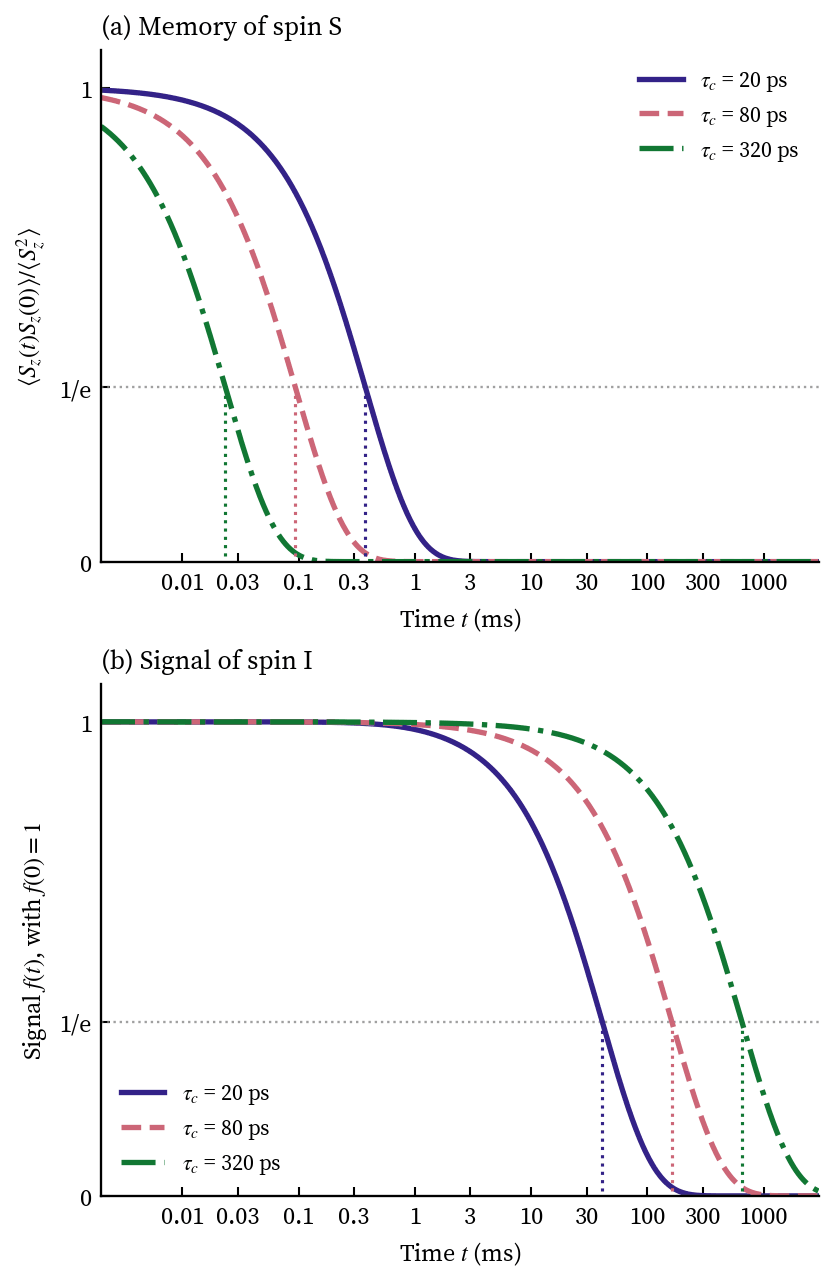

The curves are calculated for a liquid in which a spin $I=1/2$ is coupled to a quadrupolar spin $S=1$ by a scalar coupling $J$. The molecules tumble with correlation time $\tau_c$, and $I$ has no other source of relaxation.

**1. How does slower tumbling affect each spin?**

Follow the colours from (a) to (b): their order reverses. Tumbling makes the quadrupole coupling of $S$ fluctuate. In this fast-tumbling regime, slower fluctuations relax $S$ more effectively, so $S$ changes level more often. Each level gives $I$ a different precession frequency. Frequent changes average these frequencies better, so the signal of $I$ lasts longer.

**2. Which combination of the two decay times doesn't depend on $\tau_c$?**

Call the times at the dotted verticals $T_S$ in (a) and $T_I$ in (b). Neighbouring verticals are equally far apart in both panels, but the shifts run in opposite directions. On logarithmic axes, this means that one time is divided by the same factor that multiplies the other. The product $T_ST_I$ therefore stays constant.

**3. How large is $J$?**

The levels $m=-1,0,1$ of $S$ shift the angular frequency of $I$ by $2\pi Jm$. They are equally populated, so $\langle m^2\rangle=2/3$. When $S$ changes level quickly, the phase of $I$ makes a random walk, and

$$\frac{1}{T_I}=\frac23(2\pi J)^2T_S .$$

The solid curves give $T_S\approx0.4$ ms and $T_I\approx40$ ms, so

$$J=\frac{1}{2\pi}\sqrt{\frac{3}{2T_ST_I}}\approx50\ \text{Hz}.$$

Try the dashed pair as a check.

**4. What would the spectrum of $I$ look like at the slowest tumbling shown?**

If $S$ kept its level, there would be three lines, spaced by $J$. Here they merge into one, whose full width at half height is $1/(\pi T_I)$. Read $T_I$ at the green vertical in (b) and convert it to seconds: the width is about 0.5 Hz, a hundredth of the spacing that has vanished. In a real liquid, any further relaxation of $I$ would broaden this line.